Fitting the transition densities in the Coulomb metric lowers the Hartree coupling matrix by the Gram matrix of the fit residuals. We derive this identity, and from it the sign and size of the error in singlet excitation energies, and the sign of the error in the polarisability below the first fitted excitation energy.

\section{Premises and notation}

Hartree atomic units are used. For real symmetric matrices, $X\succeq Y$ means $y^{\mathsf T}(X-Y)y\ge 0$ for every real vector $y$, and $X\succ 0$ means that $X$ is positive definite. A tilde marks a fitted quantity.

\begin{itemize}
\item[P1.] The reference is a closed-shell Kohn--Sham ground state with real orbitals. A finite set of occupied orbitals $\phi_i$ and virtual orbitals $\phi_a$ is kept. The pair indices $s=ia$ and $t=jb$ take $N$ values. Each pair has a gap $\Delta_s=\varepsilon_a-\varepsilon_i>0$ and a transition density $\rho_s=\phi_i\phi_a$. The diagonal matrix of the gaps is $\Delta$.
\item[P2.] The functional contains no Fock exchange. Its kernel $f_{\rm xc}$, the second functional derivative of the exchange--correlation energy with respect to the total density, is real, symmetric and independent of frequency. Its matrix is
\begin{equation}
F_{st}=\iint\rho_s(\mathbf r)\,f_{\rm xc}(\mathbf r,\mathbf r')\,\rho_t(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
\item[P3.] The auxiliary functions $\eta_P$ are real, linearly independent and finite in number. Their span is $\mathcal A$. All $\eta_P$ and $\rho_s$ are bounded and absolutely integrable.
\item[P4.] The fit replaces the Hartree integrals of the response equations and nothing else. Orbitals, gaps, dipole integrals and $F$ are the same in the fitted and the unfitted calculation.
\item[P5.] The fitted problem is stable: the matrix $\tilde\Omega$ of Eq.~\eqref{eq:Omegafit} below is positive definite.
\end{itemize}

\section{The Coulomb inner product}

For real functions of the class named in P3, define
\begin{equation}
(f|g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
This form is bilinear and symmetric. Take the Fourier transform as $\hat f(\mathbf k)=\int f(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^3r$. The transform of $1/r$ is $4\pi/k^2$, so the convolution theorem and Parseval's theorem give
\begin{equation}\label{eq:fourier}
(f|g)=\frac{1}{2\pi^2}\int\frac{\hat f(\mathbf k)^*\,\hat g(\mathbf k)}{k^2}\,d^3k .
\end{equation}
The integral converges at small $k$ because the transforms are bounded and $k^{-2}$ is locally integrable in three dimensions. It converges at large $k$ because the transforms are square integrable. For $g=f$ the integrand is non-negative, and the integral vanishes if and only if $f=0$ almost everywhere. Hence $(f|g)$ is an inner product, with norm $\|f\|=(f|f)^{1/2}$.

Three matrices are built from it:
\begin{equation}
K_{st}=(\rho_s|\rho_t)=(ia|jb),\qquad
L_{Ps}=(\eta_P|\rho_s)=(P|ia),\qquad
V_{PQ}=(\eta_P|\eta_Q).
\end{equation}
Since $y^{\mathsf T}Vy=\|\sum_P y_P\eta_P\|^2$ and the $\eta_P$ are independent, $V\succ0$, and $V^{-1}$ exists.

\section{Singlet response equations}

Apply a spin-independent potential energy $w(\mathbf r)\cos\omega t$. First-order perturbation theory gives each pair the factor $1/(\omega-\Delta_s)-1/(\omega+\Delta_s)$. Summed over both spins, the Kohn--Sham response function is
\begin{equation}\label{eq:chi0}
\chi_0(\mathbf r,\mathbf r';\omega)=-4\sum_s\frac{\Delta_s\,\rho_s(\mathbf r)\rho_s(\mathbf r')}{\Delta_s^2-\omega^2}.
\end{equation}
The amplitude of the induced density therefore has the form $\sum_s u_s\rho_s$. It is the response, through $\chi_0$, to $w$ plus the induced Hartree and exchange--correlation potentials. With $w_s=\int\rho_s w\,d^3r$ this condition reads
\begin{equation}
u_s=-\frac{4\Delta_s}{\Delta_s^2-\omega^2}\Big[w_s+\sum_t(K+F)_{st}\,u_t\Big].
\end{equation}
Multiply by $(\Delta_s^2-\omega^2)\Delta_s^{-1/2}$ and collect the terms in $u$:
\begin{equation}\label{eq:response}
(\Omega-\omega^2)\,\Delta^{-1/2}u=-4\Delta^{1/2}w,\qquad
\Omega=\Delta^2+4\Delta^{1/2}(K+F)\Delta^{1/2}.
\end{equation}
By P1 and P2, $\Omega$ is real, symmetric and independent of $\omega$. The singlet excitation energies are the frequencies at which a solution exists with $w=0$. This is Casida's equation,
\begin{equation}\label{eq:casida}
\Omega z_n=\omega_n^2z_n,\qquad z_m^{\mathsf T}z_n=\delta_{mn},\qquad
\omega_1^2\le\omega_2^2\le\dots\le\omega_N^2 .
\end{equation}
Section~\ref{sec:sign} shows that P5 makes every $\omega_n^2$ positive; we take $\omega_n>0$.

Insert $(\Omega-\omega^2)^{-1}=\sum_n z_nz_n^{\mathsf T}/(\omega_n^2-\omega^2)$ into the solution of Eq.~\eqref{eq:response}. The interacting response function then has the form of Eq.~\eqref{eq:chi0}, with $\Delta_s$ replaced by $\omega_n$ and $\rho_s$ replaced by
\begin{equation}\label{eq:rhon}
\rho^{(n)}=\sum_s\Big(\frac{\Delta_s}{\omega_n}\Big)^{1/2}(z_n)_s\,\rho_s .
\end{equation}
We call $\rho^{(n)}$ the transition density of state $n$. Equation~\eqref{eq:rhon} fixes its normalisation.

For an electric field of amplitude $\mathcal E$ along a unit vector $\mathbf e$, the potential energy of an electron is $w=\mathcal E\,\mathbf e\cdot\mathbf r$. Thus $w_s=\mathcal E d_s$, with $d_s=\int\mathbf e\cdot\mathbf r\,\rho_s\,d^3r$. The induced dipole along $\mathbf e$ is $-d^{\mathsf T}u$. Dividing by $\mathcal E$ gives the polarisability
\begin{equation}\label{eq:alpha}
\alpha(\omega)=h^{\mathsf T}(\Omega-\omega^2)^{-1}h,\qquad h=2\Delta^{1/2}d .
\end{equation}

\section{The fit}

Approximate $\rho_s$ by the element of $\mathcal A$ nearest to it in the Coulomb norm. Let $L_s$ be column $s$ of $L$. For trial coefficients $c$, expand the squared distance and complete the square:
\begin{align}
\Big\|\rho_s-\sum_Pc_P\eta_P\Big\|^2
&=K_{ss}-2c^{\mathsf T}L_s+c^{\mathsf T}Vc\nonumber\\
&=K_{ss}-L_s^{\mathsf T}V^{-1}L_s+(c-V^{-1}L_s)^{\mathsf T}V(c-V^{-1}L_s).
\end{align}
Because $V\succ0$, the unique minimum lies at $c=V^{-1}L_s$. The coefficient matrix, the fitted densities and the residuals are
\begin{equation}\label{eq:fit}
C=V^{-1}L,\qquad\tilde\rho_s=\sum_PC_{Ps}\eta_P,\qquad\delta\rho_s=\rho_s-\tilde\rho_s .
\end{equation}
Each residual is orthogonal to every auxiliary function:
\begin{equation}\label{eq:orth}
(\eta_P|\delta\rho_s)=(L-VC)_{Ps}=0 .
\end{equation}
The fit is therefore the orthogonal projection onto $\mathcal A$. It is linear, so the residual of a combination $\sum_sy_s\rho_s$ is $\sum_sy_s\,\delta\rho_s$.

The fitted Hartree matrix is $\tilde K_{st}=(\tilde\rho_s|\tilde\rho_t)$. By Eq.~\eqref{eq:fit}, $\tilde K=C^{\mathsf T}VC=L^{\mathsf T}V^{-1}L\succeq0$. In orbital indices,
\begin{equation}\label{eq:Kfit}
(ia|jb)_{\rm fit}=\sum_{PQ}(ia|P)\,(V^{-1})_{PQ}\,(Q|jb).
\end{equation}

\section{The error matrix}

Define the error as unfitted minus fitted, $E=K-\tilde K$. Insert $\rho_s=\tilde\rho_s+\delta\rho_s$ on both sides of $K_{st}$:
\begin{equation}
K_{st}=\tilde K_{st}+(\tilde\rho_s|\delta\rho_t)+(\delta\rho_s|\tilde\rho_t)+(\delta\rho_s|\delta\rho_t).
\end{equation}
Both fitted densities lie in $\mathcal A$, so the two terms linear in a residual vanish by Eq.~\eqref{eq:orth}. What remains is
\begin{equation}\label{eq:E}
\boxed{\,E_{ia,jb}=(ia|jb)-(ia|jb)_{\rm fit}=(\delta\rho_{ia}|\delta\rho_{jb})\,}
\end{equation}

\paragraph{Order.} The error is bilinear in the residuals. The Cauchy--Schwarz inequality, and Eq.~\eqref{eq:E} with $t=s$, give
\begin{equation}\label{eq:order}
|E_{st}|\le\|\delta\rho_s\|\,\|\delta\rho_t\|,\qquad
\frac{E_{ss}}{K_{ss}}=\Big(\frac{\|\delta\rho_s\|}{\|\rho_s\|}\Big)^2 .
\end{equation}
The relative error of a diagonal integral is the square of the relative error of the density.

\paragraph{Sign.} For any real vector $y$,
\begin{equation}\label{eq:psd}
y^{\mathsf T}Ey=\Big\|\sum_sy_s\,\delta\rho_s\Big\|^2\ge0 .
\end{equation}
Hence $E\succeq0$. Equality holds if and only if $\sum_sy_s\rho_s$ lies in $\mathcal A$. The sign belongs to the quadratic form and to the diagonal elements. An off-diagonal element has no fixed sign: replacing $\phi_a$ by $-\phi_a$ reverses $E_{ia,ib}$ for $b\ne a$.

\paragraph{Nested auxiliary spaces.} The right side of Eq.~\eqref{eq:psd} is the least squared distance from $\sum_sy_s\rho_s$ to $\mathcal A$. A minimum over a larger space cannot be larger. If $\mathcal A\subset\mathcal A'$, the two error matrices therefore obey
\begin{equation}\label{eq:nested}
E\succeq E'\succeq0 .
\end{equation}

\paragraph{Role of the metric.} Take any other coefficients $C+D$ in the same auxiliary space. Using $VC=L$,
\begin{equation}
K-(C+D)^{\mathsf T}V(C+D)=E-D^{\mathsf T}L-L^{\mathsf T}D-D^{\mathsf T}VD .
\end{equation}
This error contains terms linear in $D$. For $D=\epsilon C$ it equals $E-(2\epsilon+\epsilon^2)\tilde K$. If $E=0$ and $K\ne0$, its non-zero diagonal elements are negative for small positive $\epsilon$ and positive for small negative $\epsilon$. Both the order and the sign of Eq.~\eqref{eq:E} thus rest on the orthogonality condition \eqref{eq:orth}.

\section{Sign of the error in the excitation energies}\label{sec:sign}

By P4 the fitted response matrix differs from $\Omega$ through the replacement of $K$ by $\tilde K$:
\begin{equation}\label{eq:Omegafit}
\tilde\Omega=\Delta^2+4\Delta^{1/2}(\tilde K+F)\Delta^{1/2}=\Omega-W,\qquad
W=4\Delta^{1/2}E\Delta^{1/2}.
\end{equation}
Its eigenvalues, in ascending order, are $\tilde\omega_n^2$. Since $\tilde\Omega=4\Delta^{1/2}(\Delta/4+F+\tilde K)\Delta^{1/2}$ and $\tilde K\succeq0$, the condition $\Delta/4+F\succ0$ is sufficient for P5, whatever the auxiliary space.

Apply Eq.~\eqref{eq:psd} to the vector $\Delta^{1/2}y$. This gives $W\succeq0$. The eigenvalues of $W$ are then non-negative, so the largest is at most their sum,
\begin{equation}
\operatorname{tr}W=4\sum_s\Delta_s\|\delta\rho_s\|^2 .
\end{equation}
For every unit vector $y$ it follows that
\begin{equation}\label{eq:forms}
y^{\mathsf T}\tilde\Omega y\le y^{\mathsf T}\Omega y\le y^{\mathsf T}\tilde\Omega y+\operatorname{tr}W .
\end{equation}
The first inequality and P5 give $\Omega\succ0$: stability of the fitted problem implies stability of the unfitted one.

The Courant--Fischer theorem expresses the $n$th lowest eigenvalue of a real symmetric matrix through subspaces $\mathcal S$ of dimension $n$:
\begin{equation}
\omega_n^2=\min_{\dim\mathcal S=n}\;\max_{y\in\mathcal S,\;y^{\mathsf T}y=1}y^{\mathsf T}\Omega y ,
\end{equation}
and likewise for $\tilde\omega_n^2$ with $\tilde\Omega$. The inequalities \eqref{eq:forms} hold for each $y$. They therefore hold for the maxima over any fixed $\mathcal S$, and then for the minima of these maxima. Hence
\begin{equation}
\tilde\omega_n^2\le\omega_n^2\le\tilde\omega_n^2+\operatorname{tr}W .
\end{equation}
Subtract $\tilde\omega_n^2$ and divide by $\omega_n+\tilde\omega_n$, which is positive by P5:
\begin{equation}\label{eq:main}
\boxed{\,0\le\omega_n-\tilde\omega_n\le\frac{4}{\omega_n+\tilde\omega_n}\sum_s\Delta_s\|\delta\rho_s\|^2,\qquad n=1,\dots,N\,}
\end{equation}
Under P1--P5 the $n$th fitted singlet energy lies at or below the $n$th unfitted one, and the difference is bounded by a quadratic form in the residuals. The two spectra are paired by rank in ascending order, with degenerate levels counted by multiplicity.

For $\mathcal A\subset\mathcal A'$, Eq.~\eqref{eq:nested} gives $\Omega\succeq\tilde\Omega'\succeq\tilde\Omega$. The same argument yields
\begin{equation}\label{eq:monotone}
\tilde\omega_n\le\tilde\omega_n'\le\omega_n .
\end{equation}
Adding auxiliary functions moves each fitted level upwards or leaves it in place.

In a triplet excitation the two spin densities change by opposite amounts. The total density does not change, so no Hartree potential is induced and $K$ is absent from the equations. By P4 the triplet energies are unaffected by the fit.

\section{Shift of a single state}

Connect the two problems by $\Omega(\lambda)=\Omega-\lambda W$, with $0\le\lambda\le1$. Along this path $\Omega(\lambda)\succeq\tilde\Omega\succ0$. Suppose that the $n$th eigenvalue is non-degenerate along the path. The Hellmann--Feynman theorem, with Eqs.~\eqref{eq:psd} and \eqref{eq:rhon}, gives
\begin{equation}
\frac{d\omega_n^2}{d\lambda}=-z_n^{\mathsf T}Wz_n
=-4\Big\|\sum_s\Delta_s^{1/2}(z_n)_s\,\delta\rho_s\Big\|^2
=-4\omega_n\|\delta\rho^{(n)}\|^2 .
\end{equation}
Here $z_n$ and $\omega_n$ are taken at $\lambda$, and $\delta\rho^{(n)}$ is the fit residual of the transition density \eqref{eq:rhon} built from them. Divide by $2\omega_n$ and integrate:
\begin{equation}
\tilde\omega_n-\omega_n=-2\int_0^1\|\delta\rho^{(n)}(\lambda)\|^2\,d\lambda .
\end{equation}
To first order in $W$ the integrand may be taken at $\lambda=0$. The next term of the perturbation series contains two factors of $W$, each quadratic in the residuals. For a fixed unfitted spectrum and residuals tending to zero,
\begin{equation}\label{eq:shift}
\tilde\omega_n-\omega_n=-2\|\delta\rho^{(n)}\|^2+O(\delta\rho^4).
\end{equation}
The leading shift of a state is set by the residual of its own transition density.

\section{Sign of the error in the polarisability}

Let $\omega^2$ be real and less than $\tilde\omega_1^2$. This range contains the static limit and the whole imaginary frequency axis. Then $M=\Omega-\omega^2$ and $\tilde M=\tilde\Omega-\omega^2$ are both positive definite. Completing the square,
\begin{equation}
2h^{\mathsf T}y-y^{\mathsf T}My=h^{\mathsf T}M^{-1}h-(y-M^{-1}h)^{\mathsf T}M(y-M^{-1}h).
\end{equation}
By Eq.~\eqref{eq:alpha}, $\alpha(\omega)$ is the maximum of the left side over $y$. The vector $h$ is the same in both calculations by P4. Replacing $M$ by $\tilde M$ adds $y^{\mathsf T}Wy\ge0$ to the function being maximised, so
\begin{equation}\label{eq:alphasign}
\tilde\alpha(\omega)\ge\alpha(\omega)\qquad\text{for }\omega^2<\tilde\omega_1^2 .
\end{equation}
This holds for every direction $\mathbf e$ of the field.

\section{Fitted Fock exchange: a counterexample}

Replace P2 by a functional with a fraction $c_x>0$ of Fock exchange, and extend the fit to the exchange integrals. Keep one pair $ia$ and write $U=(\phi_i^2|\phi_a^2)$. The singlet linear-response equations of a hybrid functional have the elements
\begin{equation}
A=\Delta+2(K+F)-c_xU,\qquad B=2(K+F)-c_xK ,
\end{equation}
and the excitation energy follows from
\begin{equation}\label{eq:hybrid}
\omega_1^2=(A-B)(A+B)=\big[\Delta-c_xU+c_xK\big]\big[\Delta+4(K+F)-c_xU-c_xK\big].
\end{equation}
At $c_x=0$ this is Eq.~\eqref{eq:casida} with $N=1$. Assume that both brackets are positive.

Let $\phi_i$ and $\phi_a$ have opposite parity, and take $\rho_{ia}$ itself as the single auxiliary function. Then $\tilde K=K$. The densities $\phi_i^2$ and $\phi_a^2$ are even and hence orthogonal to the odd function $\rho_{ia}$. Their fits vanish, and $\tilde U=0$. But $U>0$, because both densities are non-negative. The fit raises each bracket of Eq.~\eqref{eq:hybrid} by $c_xU$, so $\tilde\omega_1>\omega_1$. The sign rule of Eq.~\eqref{eq:main} therefore does not extend to fitted Fock exchange.

\section{Illustration: the bright state of a model ethylene}

\paragraph{Model.} Return to P1--P5 and keep the single pair $\pi\to\pi^*$. The molecule lies in the $yz$ plane, with the carbon atoms at $\mathbf R_\pm=(0,0,\pm R/2)$. Each carries one normalised Gaussian $p$ orbital,
\begin{equation}
\xi_\pm=2\sqrt\zeta\,\Big(\frac{2\zeta}{\pi}\Big)^{3/4}x\,e^{-\zeta|\mathbf r-\mathbf R_\pm|^2},\qquad
S=\int\xi_+\xi_-\,d^3r=e^{-\zeta R^2/2}.
\end{equation}
The assumed parameters are $R=2.5$ bohr, $\zeta=0.3$ bohr$^{-2}$, the gap $\Delta=6$ eV and the kernel element $F=-1.4$ eV. All results below belong to this model. These values satisfy $\Delta/4+F>0$, so P5 holds.

The orbitals $\pi$ and $\pi^*$ are $(\xi_+\pm\xi_-)/\sqrt{2(1\pm S)}$. In their product the cross terms cancel:
\begin{equation}
\rho=\gamma\,(\xi_+^2-\xi_-^2),\qquad\gamma=\frac{1}{2\sqrt{1-S^2}} .
\end{equation}
Each $\xi_\pm^2$ has unit charge and centroid $\mathbf R_\pm$. The dipole integral is therefore $d=\gamma R$ along $z$ and zero along $x$ and $y$.

\paragraph{Integrals.} With $g_q(\mathbf r)=(q/\pi)^{3/2}e^{-qr^2}$, define
\begin{equation}
\eta_{qm}=\frac{\partial^{2m}}{\partial x^{2m}}\big[g_q(\mathbf r-\mathbf R_+)-g_q(\mathbf r-\mathbf R_-)\big],\qquad m=0,1 .
\end{equation}
Put $p=2\zeta$. Then $\xi_\pm^2=2px^2g_p(\mathbf r-\mathbf R_\pm)$ and $\partial_x^2g_p=(4p^2x^2-2p)g_p$, so
\begin{equation}\label{eq:rhomodel}
\rho=\gamma\Big(\eta_{p0}+\frac{\eta_{p1}}{2p}\Big).
\end{equation}
The transform of $g_q$ is $e^{-k^2/4q}$. By Eq.~\eqref{eq:fourier}, two Gaussians $g_q$ and $g_{q'}$ whose centres differ by a vector $\mathbf X$ have the Coulomb integral
\begin{equation}
\frac2\pi\int_0^\infty e^{-k^2/4\mu}\,\frac{\sin kX}{kX}\,dk
=2\sqrt{\frac\mu\pi}\int_0^1e^{-\mu X^2\tau^2}d\tau,\qquad\mu=\frac{qq'}{q+q'} .
\end{equation}
Each $\partial_x^2$ on either Gaussian acts as $\partial^2/\partial X_x^2$ on this expression. At $X_x=0$, a derivative of order $2l$ multiplies the integrand on the right by $(-2\mu\tau^2)^l(2l-1)!!$, with $(-1)!!=1$. Of the four pairs of centres, two have $X=0$ and a plus sign, and two have $X=R$ and a minus sign. Thus $(\eta_{qm}|\eta_{q'm'})=I_{m+m'}(\mu)$, where
\begin{equation}
I_l(\mu)=4\sqrt{\frac\mu\pi}\,(-2\mu)^l(2l-1)!!\int_0^1\tau^{2l}\big(1-e^{-\mu R^2\tau^2}\big)\,d\tau .
\end{equation}
These are the elements of $V$. Equation~\eqref{eq:rhomodel} gives the others:
\begin{align}
K&=\gamma^2\Big[I_0(p/2)+\frac{I_1(p/2)}{p}+\frac{I_2(p/2)}{4p^2}\Big],\\
L_{qm}&=\gamma\Big[I_m(\mu)+\frac{I_{m+1}(\mu)}{2p}\Big],\qquad\mu=\frac{pq}{p+q}.
\end{align}

\paragraph{Unfitted state.} For $N=1$, Eqs.~\eqref{eq:casida} and \eqref{eq:alpha}, with the field along $z$, reduce to
\begin{equation}\label{eq:one}
\omega_1^2=\Delta\,\big[\Delta+4(K+F)\big],\qquad\alpha(\omega)=\frac{4\Delta d^2}{\omega_1^2-\omega^2}.
\end{equation}
The model gives $S=0.392$, $d=1.36$ bohr, $K=2.814$ eV and $\omega_1=8.3629$ eV. Define the oscillator strength $f_1$ by writing the orientational average $\alpha/3$ as $f_1/(\omega_1^2-\omega^2)$. Then $f_1=\frac43\Delta d^2=0.543$, so the state is bright. In this one-pair model $f_1$ does not contain $K$ and is unchanged by the fit.

\paragraph{Fitted state.} Take the assumed auxiliary exponents $q_1=0.5$ bohr$^{-2}$ and $q_2=0.8$ bohr$^{-2}$. Four nested sets consist of the first one, two, three and four functions of the list $\eta_{q_10},\eta_{q_11},\eta_{q_20},\eta_{q_21}$. For each set, $\tilde K$ follows from Eq.~\eqref{eq:Kfit}, and $\tilde\omega_1$ and $\tilde\alpha$ from Eq.~\eqref{eq:one} with $\tilde K$ in place of $K$. Subtracting the squared energies gives
\begin{equation}\label{eq:oneshift}
\tilde\omega_1-\omega_1=-\frac{4E\Delta}{\omega_1+\tilde\omega_1},\qquad E=\|\delta\rho\|^2 ,
\end{equation}
so the upper bound in Eq.~\eqref{eq:main} is attained. Since $\rho^{(1)}=(\Delta/\omega_1)^{1/2}\rho$, the leading term of Eq.~\eqref{eq:shift} is $-2E\Delta/\omega_1$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
Set & $\|\delta\rho\|/\|\rho\|$ & $E$ & $\tilde\omega_1$ & $\tilde\omega_1-\omega_1$ & $-2E\Delta/\omega_1$ & $\tilde\alpha(0)$\\
 & & (meV) & (eV) & (meV) & (meV) & (a.u.)\\
\hline
1 & $0.486$ & $665$ & $7.3477$ & $-1020$ & $-954$ & $22.324$\\
2 & $0.0983$ & $27.2$ & $8.3238$ & $-39.1$ & $-39.0$ & $17.395$\\
3 & $0.0876$ & $21.6$ & $8.3319$ & $-31.1$ & $-31.0$ & $17.362$\\
4 & $0.0175$ & $0.863$ & $8.3617$ & $-1.24$ & $-1.24$ & $17.238$\\
unfitted & $0$ & $0$ & $8.3629$ & $0$ & $0$ & $17.233$\\
\hline
\end{tabular}
\end{center}

Every fitted energy lies below $\omega_1$ and rises as the set grows, in agreement with Eqs.~\eqref{eq:main} and \eqref{eq:monotone}. Every fitted static polarisability lies above the unfitted one, in agreement with Eq.~\eqref{eq:alphasign}. By Eq.~\eqref{eq:oneshift}, the leading term is the fraction $(\omega_1+\tilde\omega_1)/2\omega_1$ of the full shift: $0.9393$ for set 1 and $0.9999$ for set 4. From set 1 to set 4 the norm of the residual falls by a factor of $27.7$. The integral error falls by the square of this factor, $770$, as Eq.~\eqref{eq:order} requires, and the error in the excitation energy falls by a factor of $819$.

The full lowering $\omega_1-\tilde\omega_1$ from Eq.~\eqref{eq:oneshift} is compared below with its leading term $2E\Delta/\omega_1$, both as functions of the relative residual at fixed $\Delta=6$ eV, $F=-1.4$ eV and $K=2.814$ eV. Since $E=K(\|\delta\rho\|/\|\rho\|)^2$, the leading term is a straight line of slope 2 on the logarithmic axes. Sets 2 to 4 lie almost on this line; the full curve rises visibly above it only for residuals about as large as that of set 1 or larger.

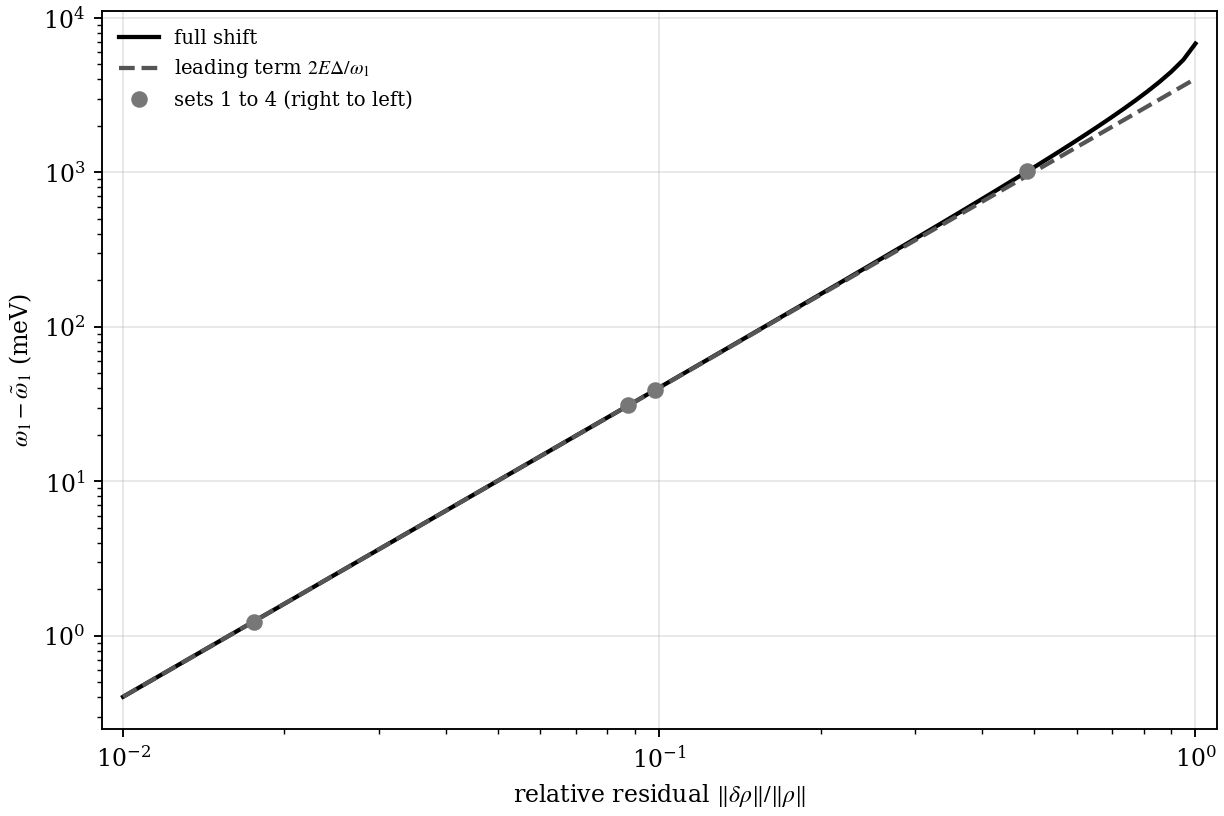

